\section*{Decay constant of a gap surface state: a two-wave model of Al(001)}

\subsection*{Problem}

A semi-infinite face-centred cubic metal with cubic lattice constant $a$ serves as a model of Al(001). The crystal fills $z>0$ and the vacuum fills $z<0$. The atomic planes parallel to the surface have the spacing $d=a/2$ and lie at $z=d/2,\ 3d/2,\dots$ An electron of free-electron mass $m$, with zero wave vector parallel to the surface, has the potential energy
\begin{equation}\label{eq:pot}
\mathcal{V}(z)=
\begin{cases}
2V_G\cos Gz, & z>0,\\
U, & z<0,
\end{cases}
\qquad G=\frac{2\pi}{d}.
\end{equation}
Energies are measured from the mean potential inside the crystal. The Fourier component $V_G$ is real, and its sign refers to an origin at the potential step. We write
\begin{equation}
V=|V_G|,\qquad C=\frac{\hbar^2}{2m},\qquad E_0=\frac{\hbar^2G^2}{8m}=\frac{CG^2}{4}.
\end{equation}

In the \emph{two-wave model} the wave function in the crystal consists of the plane waves with wave numbers $k$ and $k-G$, where $0\le\operatorname{Re}k\le G$; all other Fourier components are dropped. We require $V<E_0$ and $U>E_0+V$. The decay constant $q$ is defined for the amplitude: the envelope of the wave function is $e^{-qz}$, and that of the probability density is $e^{-2qz}$.

The data are as follows.
\begin{itemize}
\item The lattice constant is assumed to be $a=0.40$ nm.
\item Each atom is assumed to supply $Z=3$ conduction electrons, and the Fermi energy $E_F$ is given its free-electron value.
\item The Fourier component is assumed to be $V_G=-0.8$ eV. With this sign the potential has its maxima on the atomic planes and a minimum at the step.
\item The work function is $\Phi=4.31$ eV, the compiled value for Al(100) listed by Tran (2019). The (100) and (001) faces are equivalent by cubic symmetry. The step height is $U=E_F+\Phi$.
\item The constant $C$ is $0.03810\ \mathrm{eV\,nm^2}$.
\end{itemize}
Because $a$, $Z$ and $V_G$ are assumed, the numerical results belong to the model.

\begin{enumerate}
\item[(a)] Find $G$, $E_0$, $E_F$ and $U$.
\item[(b)] Derive the relation between energy and decay constant in the gap around $E_0$. Find the largest decay constant and the shortest decay length.
\item[(c)] Match the crystal solution to the vacuum, and find the energy and decay constant of the surface state.
\item[(d)] Of the probability inside the crystal, what fraction lies in the outermost layer, $0<z<d$?
\item[(e)] An adsorbed layer is modelled as raising the step by an assumed $\Delta U=1.0$ eV, with the crystal unchanged. Does this remove the state from the gap? Does moving the step by half a layer spacing remove it?
\end{enumerate}

\subsection*{Solution}

At each question marked \textbf{Predict}, write down your answer before reading on.

\subsubsection*{Step 1. The energy scales}

The plane spacing is $d=0.200$ nm, so $G=2\pi/d=31.42\ \mathrm{nm^{-1}}$ and
\begin{equation}
E_0=\tfrac14\,(0.03810\ \mathrm{eV\,nm^2})\,(31.42\ \mathrm{nm^{-1}})^2=9.401\ \mathrm{eV}.
\end{equation}
The cubic cell contains four atoms, which gives the electron density $n=4Z/a^3=187.5\ \mathrm{nm^{-3}}$. The free-electron Fermi wave number is $k_F=(3\pi^2n)^{1/3}=17.71\ \mathrm{nm^{-1}}$. Hence
\begin{equation}
E_F=Ck_F^2=11.95\ \mathrm{eV},\qquad
U=11.95\ \mathrm{eV}+4.31\ \mathrm{eV}=16.26\ \mathrm{eV}.
\end{equation}
Both requirements, $V<E_0$ and $U>E_0+V$, are met.

\subsubsection*{Step 2. The two coupled waves}

\paragraph{Predict.} \emph{Multiply $e^{ikz}$ by $2V_G\cos Gz$. Which wave numbers appear, and with what coefficient?}

Since $2V_G\cos Gz=V_G(e^{iGz}+e^{-iGz})$, the wave numbers $k+G$ and $k-G$ appear, each with coefficient $V_G$. Insert
\begin{equation}\label{eq:trial}
\psi(z)=A\,e^{ikz}+B\,e^{i(k-G)z}
\end{equation}
into the Schr\"odinger equation $-C\psi''+\mathcal{V}\psi=E\psi$ and drop the components at $k+G$ and $k-2G$. The coefficients of the two retained waves give
\begin{equation}\label{eq:pair}
\begin{aligned}
(Ck^2-E)\,A+V_G\,B&=0,\\
V_G\,A+\bigl[C(k-G)^2-E\bigr]B&=0.
\end{aligned}
\end{equation}
Measure the wave number from the zone boundary by putting $k=G/2+p$, and let $y=Cp^2$. The two kinetic energies are then $E_0+y+CGp$ and $E_0+y-CGp$, and $(CGp)^2=4E_0y$. A nonzero solution requires the determinant to vanish:
\begin{equation}\label{eq:det}
(E-E_0-y)^2-4E_0y=V^2 .
\end{equation}
This quadratic in $y$ has the roots
\begin{equation}\label{eq:roots}
y_\pm=E+E_0\pm\sqrt{4E_0E+V^2}.
\end{equation}
For $E>0$ the root $y_+$ exceeds $E_0$. It gives a real $p$ with $|p|>G/2$, which is outside the range of the model, so we keep $y_-$.

\paragraph{Predict.} \emph{At which energies is $y_-$ negative, and what does that mean for $k$?}

The inequality $y_-<0$ is equivalent to $(E+E_0)^2<4E_0E+V^2$, that is, to $(E-E_0)^2<V^2$. The energies
\begin{equation}
E_0-V<E<E_0+V
\end{equation}
therefore form a gap in which $p$ is imaginary. With our data the gap extends from 8.60 eV to 10.20 eV and lies below the Fermi level.

In the gap we write $k=G/2+iq$ with real $q$. Both waves in \eqref{eq:trial} then carry the factor $e^{-qz}$. In an infinite crystal this factor would diverge in one direction. In the half-space $z>0$ the solution with $q>0$ is normalisable.

\subsubsection*{Step 3. The decay constant and its upper bound}

With $p=iq$ we have $y=-Cq^2$, and \eqref{eq:det} becomes
\begin{equation}\label{eq:main}
\left(E-E_0+\frac{\hbar^2q^2}{2m}\right)^2+\left(\frac{\hbar^2Gq}{2m}\right)^2=V_G^2 .
\end{equation}
The root $y_-$ gives the same relation solved for $q$:
\begin{equation}\label{eq:qE}
q(E)=\left[\frac{\sqrt{4E_0E+V^2}-E-E_0}{C}\right]^{1/2}.
\end{equation}
At $E=E_0\pm V$ the inner square root equals $2E_0\pm V$, so $q$ vanishes at both gap edges.

\paragraph{Predict.} \emph{Can you read the largest $q$ from \eqref{eq:main} without differentiating? Is it reached at the centre of the gap?}

The left side of \eqref{eq:main} is a sum of two squares of real numbers, so the second square cannot exceed $V_G^2$. Therefore
\begin{equation}\label{eq:qmax}
q\le q_{\max}=\frac{2m|V_G|}{\hbar^2G}=\frac{V}{CG}=\frac{GV}{4E_0}.
\end{equation}
Equality holds when the first square vanishes, at the energy
\begin{equation}
E_*=E_0-Cq_{\max}^2=E_0-\frac{V^2}{4E_0}.
\end{equation}
This energy is inside the gap because $V<E_0$. It lies below the centre, here by 17.0 meV. The bound is
\begin{equation}
q_{\max}=\frac{0.8\ \mathrm{eV}}{(0.03810\ \mathrm{eV\,nm^2})(31.42\ \mathrm{nm^{-1}})}=0.6684\ \mathrm{nm^{-1}}.
\end{equation}
The shortest decay length of the amplitude is $1/q_{\max}=1.50$ nm. In units of the plane spacing it is
\begin{equation}
\frac{1}{q_{\max}d}=\frac{2E_0}{\pi V}=7.48.
\end{equation}
No boundary condition at $z=0$ entered this bound. It holds for any termination that leaves the potential in $z>0$ unchanged.

\subsubsection*{Step 4. The phase of the decaying wave}

\paragraph{Predict.} \emph{Equation \eqref{eq:main} contains $V_G^2$ and so has lost the sign of $V_G$. Where in the wave function does that sign survive?}

It survives in the ratio $B/A$. With $k=G/2+iq$, the first line of \eqref{eq:pair} gives
\begin{equation}
V_G\,\frac{B}{A}=E-E_0+Cq^2-iCGq .
\end{equation}
By \eqref{eq:main} the right side has modulus $V$, so $B/A=e^{2i\theta}$ with a real phase $\theta$, which we take in $-\pi/2<\theta\le\pi/2$. The real and imaginary parts read
\begin{equation}\label{eq:phase}
V_G\cos2\theta=E-E_0+Cq^2,\qquad V_G\sin2\theta=-CGq .
\end{equation}
Since $q>0$, the phase is neither $0$ nor $\pi/2$. Choosing $A=\tfrac12e^{-i\theta}$ and $B=\tfrac12e^{i\theta}$ makes the unnormalised wave function real:
\begin{equation}\label{eq:psi}
\psi(z)=e^{-qz}\cos\left(\frac{Gz}{2}-\theta\right),\qquad z>0 .
\end{equation}

\subsubsection*{Step 5. Matching to the vacuum}

Every gap energy lies below $U$. The vacuum solution that decays as $z\to-\infty$ and joins \eqref{eq:psi} continuously is
\begin{equation}\label{eq:vac}
\psi(z)=e^{\kappa z}\cos\theta,\qquad \kappa=\sqrt{\frac{U-E}{C}},\qquad z<0 .
\end{equation}
At a finite step the derivative is continuous too. Equating $\psi'/\psi$ on the two sides gives
\begin{equation}\label{eq:match}
\kappa=\frac{G}{2}\tan\theta-q .
\end{equation}

\paragraph{Predict.} \emph{Both $\kappa$ and $q$ are positive. Which sign of $V_G$ allows a surface state?}

Equation \eqref{eq:match} requires $\tan\theta>0$, so $0<\theta<\pi/2$ and $\sin2\theta>0$. The second relation in \eqref{eq:phase} then requires $V_G<0$, which is the sign in our data. With $V_G=-V$, the relations \eqref{eq:phase} become
\begin{equation}\label{eq:param}
q=q_{\max}\sin2\theta,\qquad
E=E_0-V\cos2\theta-\frac{V^2}{4E_0}\sin^{2}(2\theta) .
\end{equation}
The derivative $dE/d\theta=V\sin2\theta\,[2-(V/E_0)\cos2\theta]$ is positive for $0<\theta<\pi/2$. Thus $E$ crosses the gap once, from the lower edge to the upper edge, as $\theta$ runs through this interval.

\paragraph{Predict.} \emph{Square \eqref{eq:match} and multiply by $C$. Can you eliminate $E$ and $q$ together?}

Squaring and using \eqref{eq:vac} gives
\begin{equation}
U-E=E_0\tan^2\theta-CGq\tan\theta+Cq^2 .
\end{equation}
From \eqref{eq:phase} with $V_G=-V$ we have $E+Cq^2=E_0-V\cos2\theta$ and $CGq\tan\theta=V\sin2\theta\tan\theta=V(1-\cos2\theta)$. The terms in $\cos2\theta$ cancel, leaving $U=E_0(1+\tan^2\theta)-V$, or
\begin{equation}\label{eq:theta}
\cos^2\theta=\frac{E_0}{U+V}.
\end{equation}
The right side lies between 0 and 1, so there is one solution in $0<\theta<\pi/2$. Squaring could have admitted a negative right side in \eqref{eq:match}, so we check its sign with \eqref{eq:qmax}, \eqref{eq:param} and \eqref{eq:theta}:
\begin{equation}\label{eq:sign}
\frac G2\tan\theta-q=\frac G2\tan\theta\left(1-\frac{V}{E_0}\cos^2\theta\right)=\frac G2\,\frac{U}{U+V}\tan\theta>0 .
\end{equation}
The gap therefore holds one surface state. Its decay constant follows from $\sin2\theta=2\sin\theta\cos\theta$:
\begin{equation}\label{eq:qs}
q_s=q_{\max}\,\frac{2\sqrt{E_0\,(U+V-E_0)}}{U+V}.
\end{equation}

With our data,
\begin{equation}
\cos^2\theta=\frac{9.401\ \mathrm{eV}}{17.056\ \mathrm{eV}}=0.5512,\qquad
\theta=42.06^\circ,\qquad \sin2\theta=0.9947.
\end{equation}
The decay constant and the decay length are
\begin{equation}
q_s=0.9947\times0.6684\ \mathrm{nm^{-1}}=0.6649\ \mathrm{nm^{-1}},\qquad
\frac1{q_s}=1.504\ \mathrm{nm}.
\end{equation}
The energy from \eqref{eq:param} is
\begin{equation}
E_s=9.401\ \mathrm{eV}-0.082\ \mathrm{eV}-0.017\ \mathrm{eV}=9.302\ \mathrm{eV},
\end{equation}
which is 2.64 eV below the Fermi level. As a check, \eqref{eq:vac} gives $\kappa=13.51\ \mathrm{nm^{-1}}$ at this energy, and the right side of \eqref{eq:match} is
\begin{equation}
14.174\ \mathrm{nm^{-1}}-0.665\ \mathrm{nm^{-1}}=13.51\ \mathrm{nm^{-1}}.
\end{equation}
The decay length in the crystal is $\kappa/q_s=20.3$ times that in the vacuum.

The decay constant rises from zero at both gap edges to a broad maximum, $q_{\max}=0.6684\ \mathrm{nm^{-1}}$, just below the centre of the gap. The curve shows \eqref{eq:qE} for $V=0.8$ eV and $E_0=9.401$ eV, with $q=0$ outside the gap, where the waves propagate. The vertical line marks the surface state for $U=16.26$ eV, which lies so close to the maximum that $q_s$ reaches 99.5\,\% of the bound.

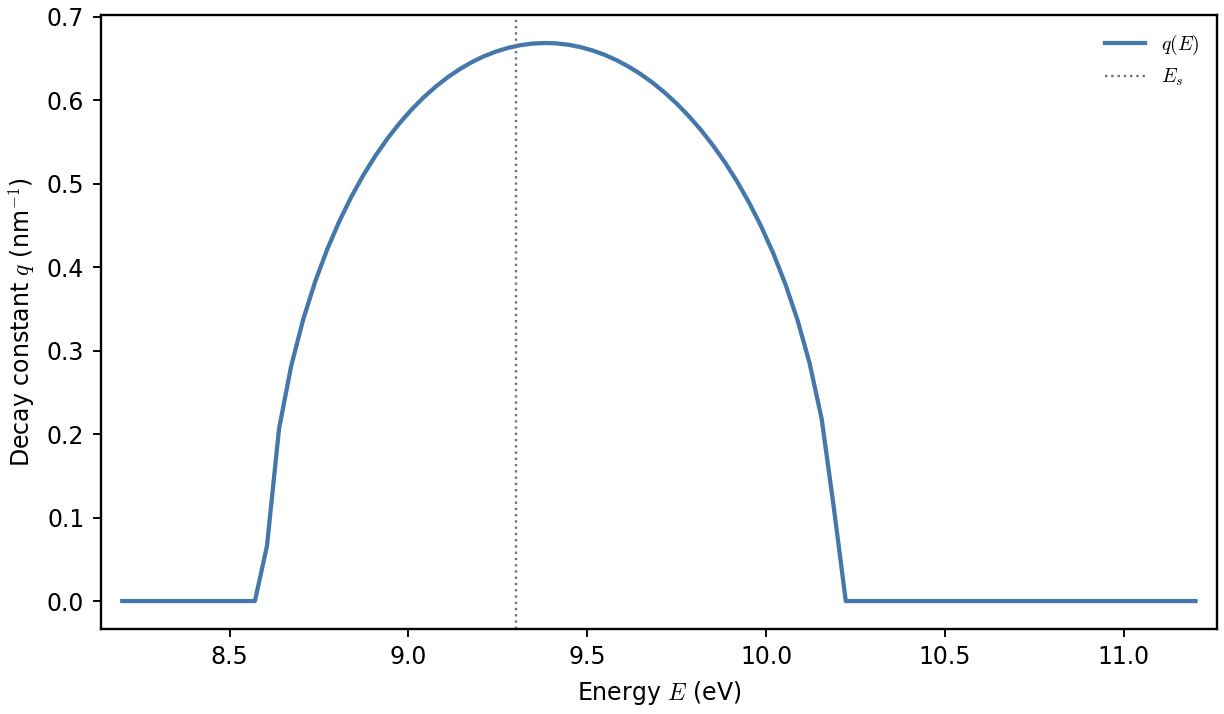

\subsubsection*{Step 6. The share of the outermost layer}

\paragraph{Predict.} \emph{How does \eqref{eq:psi} change when $z$ increases by $d$? Does the outermost layer hold more or less than half of the probability in the crystal?}

Because $Gd/2=\pi$, the cosine changes sign and $\psi(z+d)=-e^{-qd}\psi(z)$. The probability $P_j$ in the layer $jd<z<(j+1)d$ is therefore $P_j=P_0\,e^{-2qjd}$ for $j=0,1,2,\dots$ Summing the geometric series gives the fraction in the outermost layer,
\begin{equation}\label{eq:frac}
f=\frac{P_0}{\sum_{j=0}^{\infty}P_j}=1-e^{-2qd}.
\end{equation}
For the surface state,
\begin{equation}
q_sd=(0.6649\ \mathrm{nm^{-1}})(0.200\ \mathrm{nm})=0.1330,\qquad f=0.234.
\end{equation}
The bound \eqref{eq:qmax} limits this fraction for any state in the gap:
\begin{equation}
f\le1-e^{-\pi V/E_0}=0.235.
\end{equation}
In this model crystal, more than three quarters of the probability in $z>0$ thus lies below the outermost layer, whatever the boundary condition at $z=0$.

\subsubsection*{Step 7. Changing the surface}

\paragraph{Predict.} \emph{Which of $q_{\max}$, $\theta$ and $E_s$ depend on $U$? Can a higher step push the state out of the gap?}

The bound $q_{\max}$ is fixed by $V$ and $G$, whereas $\theta$, and with it $E_s$ and $q_s$, depends on $U$. For every finite $U>E_0+V$, equation \eqref{eq:theta} has a solution in $0<\theta<\pi/2$, and \eqref{eq:sign} holds. Raising the step therefore leaves the state in the gap.

For the raised step, $U'=U+\Delta U=17.26$ eV, equations \eqref{eq:theta}, \eqref{eq:param} and \eqref{eq:qs} give
\begin{equation}
\theta'=43.82^\circ,\qquad
E_s'=9.351\ \mathrm{eV},\qquad
q_s'=0.6678\ \mathrm{nm^{-1}}.
\end{equation}
The level rises by 49 meV and the decay constant grows by 0.44\,\%. The state moves closer to the bound $q_{\max}$, which it would reach at $\theta=\pi/4$, that is, at $U=2E_0-V=18.00$ eV.

\paragraph{Predict.} \emph{Now move the step inward by $d/2$, onto the first atomic plane, and keep the periodic potential behind it. What happens to the gap, and what happens to the state?}

Measured from the new step, the coordinate is $z'=z-d/2$, and
\begin{equation}
2V_G\cos Gz=2V_G\cos(Gz'+\pi)=-2V_G\cos Gz' .
\end{equation}
The Fourier component referred to the step becomes $+0.8$ eV. The gap edges, the function $q(E)$ and the bound $q_{\max}$ depend on $V_G^2$ and are unchanged. With a positive Fourier component, however, \eqref{eq:phase} gives $\sin2\theta<0$ and hence $\tan\theta<0$, so the matching condition \eqref{eq:match} has no solution. Moving the step by half a layer spacing removes the surface state from this gap at zero parallel wave vector.